How does the Triezenberg–Zwanzig formula for the surface tension follow from density functional theory?

For a planar liquid–vapour interface with density profile ρ(z) and direct correlation function c, the formula reads

γ = (kT/4) ∫dz₁ ∫dz₂ ρ′(z₁) ρ′(z₂) ∫d²R R² c(z₁,z₂,R).

Where do the sign and the factor 1/4 come from? Why may the profile be displaced rigidly, when a bent interface can also change its shape? How is the formula connected with the correlations along the interface and with square-gradient theory? And what does it give for a square-well model of methane in the random phase approximation?

Answer

The cost of a weak ripple of wavenumber q can be computed from the second variation of the grand potential, and also from the area that the ripple adds. Equating the two coefficients of q² gives the formula.

1. Premises

Take a one-component classical fluid at temperature T and chemical potential μ, with β = 1/kT. Write positions as r = (x,y,z), and let a prime denote d/dz. The grand potential functional is

Ω[ρ] = kT ∫d³r ρ [ln(Λ³ρ) − 1] + Fₑₓ[ρ] + ∫d³r (V − μ) ρ,   (1)

where Λ is the thermal wavelength, Fₑₓ the excess free energy and V the external potential. The direct correlation function is defined by

c(r₁,r₂) = −β δ²Fₑₓ/δρ(r₁)δρ(r₂).   (2)

The derivation holds under five premises.

(a) Fₑₓ is invariant under translations and rotations.

(b) For V = 0 and μ at coexistence, Ω has a planar minimiser ρ(z) that runs from the liquid density ρₗ at z → −∞ to the vapour density ρᵥ at z → +∞, with ρ′ decaying exponentially. The surface tension γ is its grand potential per unit area in excess of the bulk value. Write Δρ = ρₗ − ρᵥ.

(c) On this profile c depends on z₁, z₂ and the lateral distance R. The moments of |c| in the separation of the two points are bounded, uniformly in z, up to fourth order.

(d) Apart from a rigid shift, every planar change of the profile has a second-order cost, with a positive lower bound stated in section 3.

(e) The cost of a slowly varying displacement h(x,y) of the interface is the integral of a local expansion in h and its derivatives.

2. The second variation

Setting the first variation of (1) to zero gives the equilibrium condition

kT ln(Λ³ρ(r)) + δFₑₓ/δρ(r) + V(r) = μ.   (3)

A small change δρ about a solution therefore has no first-order cost. To second order,

ΔΩ = (kT/2) ∫d³r₁ ∫d³r₂ δρ(r₁) C(r₁,r₂) δρ(r₂),

C(r₁,r₂) = δ(r₁ − r₂)/ρ(r₁) − c(r₁,r₂).   (4)

The planar state is uniform in x and y, so different lateral wavevectors do not mix. With the wavevector along x, and θ the angle between the lateral separation and that axis, the transform of C is

C(z₁,z₂;q) = δ(z₁ − z₂)/ρ(z₁) − ∫d²R cos(qR cos θ) c(z₁,z₂,R).

Regard this as a symmetric operator C(q) on functions of z, with scalar product ⟨u,v⟩ = ∫dz u v and norm ‖u‖. Expand the cosine as 1 − q²R²cos²θ/2 + O(q⁴), which (c) permits. The angular mean of cos²θ is 1/2, so

C(q) = C₀ + q²C₂ + O(q⁴),

C₂(z₁,z₂) = (1/4) ∫d²R R² c(z₁,z₂,R).   (5)

The 1/4 is the product of the 1/2 in the cosine series and the 1/2 from the angular mean. The sign is positive because the minus in the series meets the minus in front of c in (4).

3. A rigid shift costs nothing

By (a), shifting the profile shifts the function δFₑₓ/δρ by the same amount. With (2), its derivative with respect to z₁ is therefore −kT ∫d³r₂ c(r₁,r₂) ρ′(z₂). Differentiating (3) for a potential V(z) and dividing by kT gives

C₀ρ′ = −βV′.   (6)

For V = 0 this says that ρ′ is an eigenfunction of C₀ with eigenvalue zero. Premise (d) is the statement that there is a gap Γ > 0 with

⟨u,C₀u⟩ ≥ Γ‖u‖² whenever ⟨u,ρ′⟩ = 0.   (7)

4. The cost of a ripple

Set V = 0 and displace the interface by h = a cos qx. A rigid displacement ρ(z − h) changes the density by −hρ′ to first order in a. To let the shape change as well, take

δρ = [−aρ′(z) + u(z)] cos qx,   ⟨u,ρ′⟩ = 0,

and minimise over u at fixed a. Density changes of order a² do not affect ΔΩ at order a², because the first variation vanishes.

Insert this in (4). The mean of cos²qx is 1/2, and C₀ρ′ = 0 removes every term in which C₀ acts on ρ′. The cost per projected area A is

ΔΩ/A = (kT/4) [a²q²⟨ρ′,C₂ρ′⟩ − 2aq²⟨u,C₂ρ′⟩ + ⟨u,C₀u⟩ + …],

where the omitted terms are of order a²q⁴, aq⁴‖u‖ and q²‖u‖².

By (7) and the Cauchy–Schwarz inequality, the two displayed terms containing u add up to at least

Γ‖u‖² − 2|a|q²‖u‖ ‖C₂ρ′‖ ≥ −a²q⁴‖C₂ρ′‖²/Γ.

They vanish for u = 0, so their minimum lies between this bound and zero, and the minimising u is of order aq². The change of shape thus enters the cost at order q⁴, which justifies the rigid displacement at order q²:

ΔΩ/A = (kT/4) a²q² ⟨ρ′,C₂ρ′⟩ + O(a²q⁴).   (8)

5. The same cost from the area

The coexisting phases have the same grand potential density −p, where p is the pressure, so converting one into the other costs nothing in bulk. By translation invariance, the local expansion in (e) does not contain the undifferentiated h.

The terms built from ∇h alone are fixed by considering a tilted plane. By rotation invariance this costs γ per unit of its own area, or γ√(1 + |∇h|²) per unit of projected area. Terms linear in higher derivatives of h integrate to zero over a period. The remaining quadratic terms carry at least four derivatives, since isotropy in the plane excludes an odd number.

Expanding the square root and using the mean value a²q²/2 of |∇h|² gives

ΔΩ/A = (γ/4) a²q² + O(a²q⁴).   (9)

Comparison of (8) with (9) yields γ = kT⟨ρ′,C₂ρ′⟩. With (5), this is the Triezenberg–Zwanzig formula:

γ = (kT/4) ∫dz₁ ∫dz₂ ρ′(z₁) ρ′(z₂) ∫d²R R² c(z₁,z₂,R).   (10)

6. Correlations along the interface

By the fluctuation–response theorem, the covariance of the density is

H(r₁,r₂) = kT δρ(r₁)/δ[μ − V(r₂)].

Varying (3) gives C δρ = β δ(μ − V). Hence H is the inverse of C, and after the lateral transform H(q) = C(q)⁻¹.

Now pin the interface near z = 0 by weak gravity acting on particles of mass m. Let V = mgz for |z| < ℓ and continue it as a constant on either side, so that both distant phases stay uniform. Assume that the profile and c change smoothly with g. Equation (6) gives

⟨ρ′,C₀ρ′⟩ = βmg [ρ(−ℓ) − ρ(ℓ)].

To first order in g the bracket may be evaluated at g = 0, where by (b) it tends exponentially to Δρ as ℓ grows. Take ℓ large enough to use that limit.

The function C(q)ρ′ = −βV′ + q²C₂ρ′ + O(q⁴) is of first order in the small quantities g and q². Because of the gap, nondegenerate perturbation theory applies. The lowest eigenfunction of C(q) is ρ′/‖ρ′‖ with first-order corrections, and its eigenvalue, with second-order corrections, is

ν = ⟨ρ′,C(q)ρ′⟩/‖ρ′‖² = β(γq² + mgΔρ)/‖ρ′‖².

In the spectral decomposition of the inverse this mode has weight 1/ν, while the gap keeps the other contributions finite. The norm cancels, leaving

H(z₁,z₂;q) = kT ρ′(z₁) ρ′(z₂)/(γq² + mgΔρ) + terms bounded as q, g → 0.   (11)

The denominator is proportional to q² + 1/ξ², so the lateral correlation length is

ξ = √[γ/(mgΔρ)],   (12)

which diverges as g → 0.

7. The square-gradient limit

Suppose that ρ and ρ′ vary slowly over the range of c. To leading order in gradients, replace ρ′(z₂) by ρ′(z₁) in (10), and replace c by the function cᵤ(r;ρ) that the functional gives for a uniform fluid at the local density. The integrals over z₂ and R then form one three-dimensional integral, in which R² averages to 2r²/3. Therefore

γ = ∫dz κ(ρ) ρ′²,   κ(ρ) = (kT/6) ∫d³r r² cᵤ(r;ρ).   (13)

Compare this with the functional ∫d³r [f(ρ) + κ|∇ρ|²/2], where f is the free energy density of the uniform fluid. Its second variation about a uniform state at wavenumber K is d²f/dρ² + κK². Expanding kT times the three-dimensional transform of (4) gives the same K² term when κ is as in (13).

Define Δω(ρ) = f − μρ + p. The planar equilibrium equation of this functional has the first integral κρ′²/2 = Δω, so its surface tension is

∫dz (Δω + κρ′²/2) = ∫dz κρ′² = ∫dρ √(2κΔω),   (14)

with the last integral running from ρᵥ to ρₗ. This agrees with (13).

8. Square-well methane in the random phase approximation

Model the molecules as hard spheres of diameter σ with an attractive well of depth ε and range L = λσ. Define the attraction as w(r) = −ε for all r < L, including the core region, and w = 0 beyond. Treat the hard spheres locally with the Carnahan–Starling free energy and the attraction in the random phase approximation. With η = πσ³ρ/6,

Fₑₓ = kT ∫d³r ρη(4 − 3η)/(1 − η)² + (1/2) ∫d³r₁ ∫d³r₂ ρ(r₁) ρ(r₂) w(|r₁ − r₂|),

f = kTρ [ln(Λ³ρ) − 1 + η(4 − 3η)/(1 − η)²] − (2π/3) εL³ρ².

By (2), c is −βw plus a delta function, and the delta function has no R² moment. At vertical separation s the well is a disc of radius √(L² − s²). Equation (10) becomes

γ = ∫ds M(s) G(s),   (15)

M(s) = (πε/8)(L² − s²)²,   G(s) = ∫dz ρ′(z) ρ′(z + s),

with s running from −L to L. Likewise (13) gives κ = 2πεL⁵/15.

In this model, (15) can be connected directly to the excess grand potential per area, E, of any planar profile joining the two phases. Writing the product of two densities as half the sum of their squares minus half their squared difference gives

E = U + W,   U = ∫dz Δω(ρ(z)),   W = −(1/4) ∫ds w₀(s) D(s),

w₀(s) = −πε(L² − s²),   D(s) = ∫dz [ρ(z + s) − ρ(z)]².

Stretch the profile to ρ(z/b). Then U becomes bU and D(s) becomes bD(s/b). Stationarity of E at b = 1 requires

U + W + (1/4) ∫ds s w₀ dD/ds = 0.

Now s w₀ = 2 dM/ds and d²D/ds² = 2G, and M vanishes at s = ±L. One integration by parts gives E = ∫ds M G.

Thus (15) equals the excess grand potential for every profile that is stationary under stretching. This includes the equilibrium profile, which confirms (10) for the model without premise (e). It also includes a trial profile of optimised width, for which (15) is an upper bound on γ because the equilibrium profile minimises E.

Take the trial profile

ρ(z) = ρᵥ + (Δρ/2) erfc[z/(√2 ζ)].

Its slope is a Gaussian of standard deviation ζ, and

G(s) = Δρ² exp(−s²/4ζ²)/(2√π ζ),

D(s) = Δρ² [s erf(s/2ζ) + (2ζ/√π)(exp(−s²/4ζ²) − 1)].

Since U = ζU₁ with U₁ independent of ζ, the condition dE/dζ = 0 reads

U₁ = √π εΔρ² ∫₀ᴸ ds (L² − s²)[1 − exp(−s²/4ζ²)].   (16)

The right side decreases with ζ, so a root is unique and is the minimum of E. With t = L/2ζ, the Gaussian integrals in (15) give the trial value

γ* = (π/8) εL⁴Δρ² [(1 − 1/t² + 3/(4t⁴)) erf t + (1/t − 3/(2t³)) exp(−t²)/√π].   (17)

For the methane model assume σ = 0.35 nm, λ = 1.5 and ε/k = 150 K; the numbers that follow belong to this model. Take T = 120 K, m = 16 amu and g = 9.81 m/s².

Equal chemical potential df/dρ and equal pressure ρ df/dρ − f in the two phases give ρₗ = 17.5 nm⁻³ and ρᵥ = 0.194 nm⁻³. Quadrature gives U₁ = 17.4 MPa, and the root of (16) is ζ = 0.263 nm, or t = 1.00.

The Triezenberg–Zwanzig expression (17) then gives

γ* = 9.77 mN/m.

Direct integration of the excess grand potential gives U = 4.56 mN/m and W = 5.21 mN/m, whose sum is the same 9.77 mN/m. The square-gradient functional of the same model gives 9.97 mN/m from (14). The surface tension of the full model is at most γ*, so by (12) its lateral correlation length under gravity is at most 1.47 mm.

The plot below shows the excess grand potential E, its parts U and W, and the Triezenberg–Zwanzig expression (15) for the trial profile as functions of its width ζ, for the methane model at T = 120 K. Widening the profile raises U and lowers W, so that E has a minimum of 9.77 mN/m at ζ = 0.263 nm. Expression (15) crosses E exactly at this minimum, where the profile is stationary under stretching, and lies above E for narrower profiles and below it for wider ones.

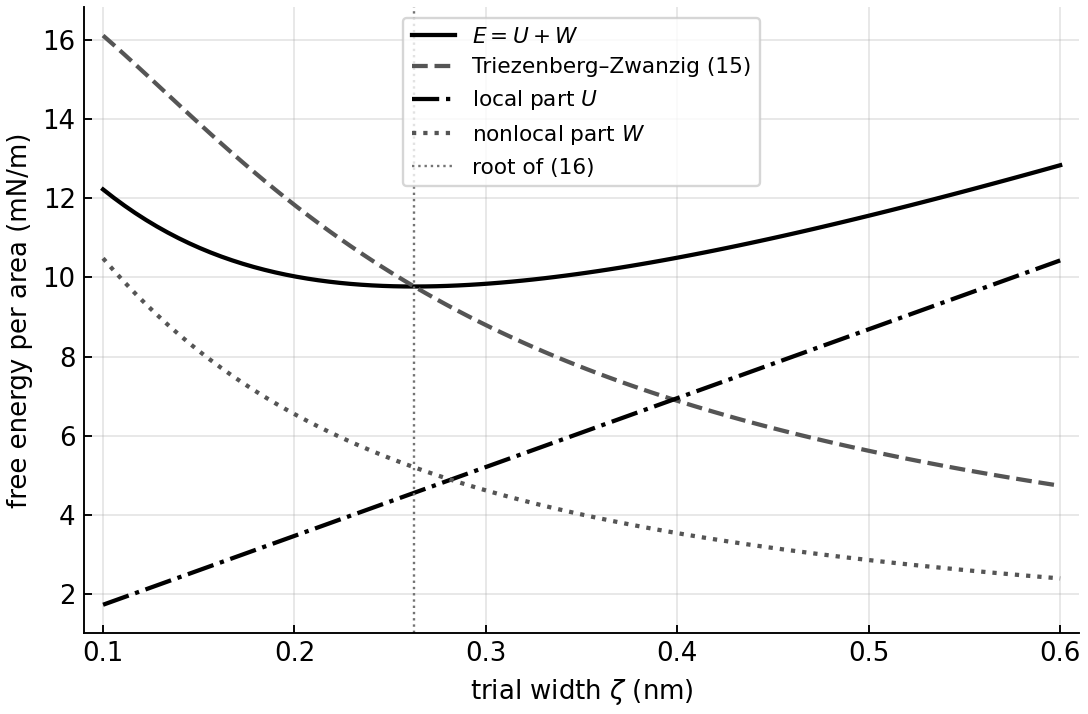

